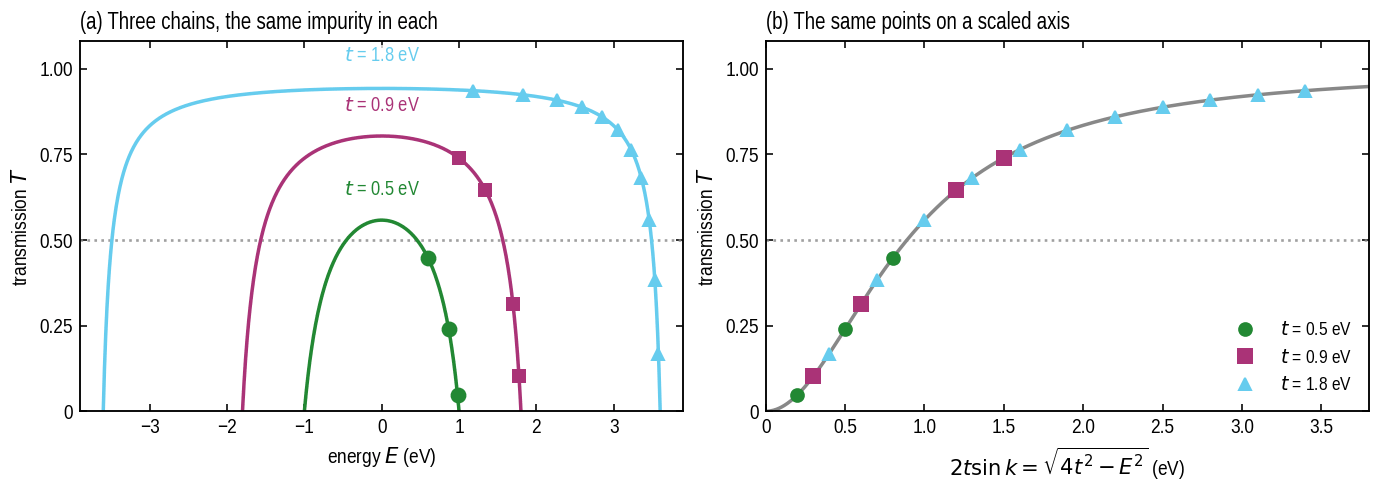

Each curve in (a) is the exact transmission $T$ of an electron along an infinite tight-binding chain with one orbital per site. Neighbouring sites are coupled by the hopping $t$, and a single site is shifted in energy by $u$. That shift is the same in all three chains, and neither axis shows it. It can be recovered from the heights of the curves.

At the band centre, $E = 0$, the formula for one shifted site reduces to

$$T = \frac{(2t)^2}{(2t)^2 + u^2}, \qquad\text{so}\qquad |u| = 2t\sqrt{\frac{1}{T} - 1}.$$

The peak heights can be read to about ±0.01. The last column carries that uncertainty through the formula.

| Chain in (a) | $2t$ (eV) | Peak $T$, by eye | Range for $\lvert u\rvert$ (eV) |
|---|---|---|---|
| green | 1.0 | 0.56 ± 0.01 | 0.87–0.90 |
| magenta | 1.8 | 0.80 ± 0.01 | 0.87–0.93 |
| light blue | 3.6 | 0.94 ± 0.01 | 0.83–0.99 |

The three ranges overlap, as they must for one impurity, but their widths are very unequal. The chain that conducts best says least about what is in it. A small reading error $\delta T$ becomes a relative error

$$\frac{\delta u}{u} \approx \frac{\delta T}{2T(1-T)},$$

which is about 2% at the green peak and 9% at the light blue one. Near full transmission, the information sits in the small gap between $T$ and 1, and the reading error is a large part of that gap. Near zero transmission the same happens with $T$ itself. For an error of fixed size in $T$, the best place to read is halfway up.

Panel (b) makes that reading direct. Its horizontal axis is $2t\sin k$, where $k$ is the phase advance of the electron wave per site; this is $\hbar$ times the electron's speed in sites per second. At general energy it takes the place of $2t$ in the formula, so $T = \tfrac12$ exactly where it equals $|u|$. Follow the dotted line to the grey curve, drop to the axis, and you have the impurity strength in eV. Your value should fit all three rows of the table.

The light blue curve in (a) also crosses the dotted line, near 3.5 eV, but so close to the band edge that misplacing the crossing by 0.02 eV moves $|u|$ by about 0.08 eV. The scaled axis spreads out this cramped region.

Now halve the value you read in (b). That is the smallest hopping for which a chain with this impurity can reach $T = \tfrac12$ at any energy. The green chain's 0.5 eV lies only a little above it, which is why its peak clears the dotted line by so little.

Only the magnitude of $u$ can be obtained this way. Since $T$ contains $u^2$, a site raised in energy and one lowered by the same amount would give identical curves.

The run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
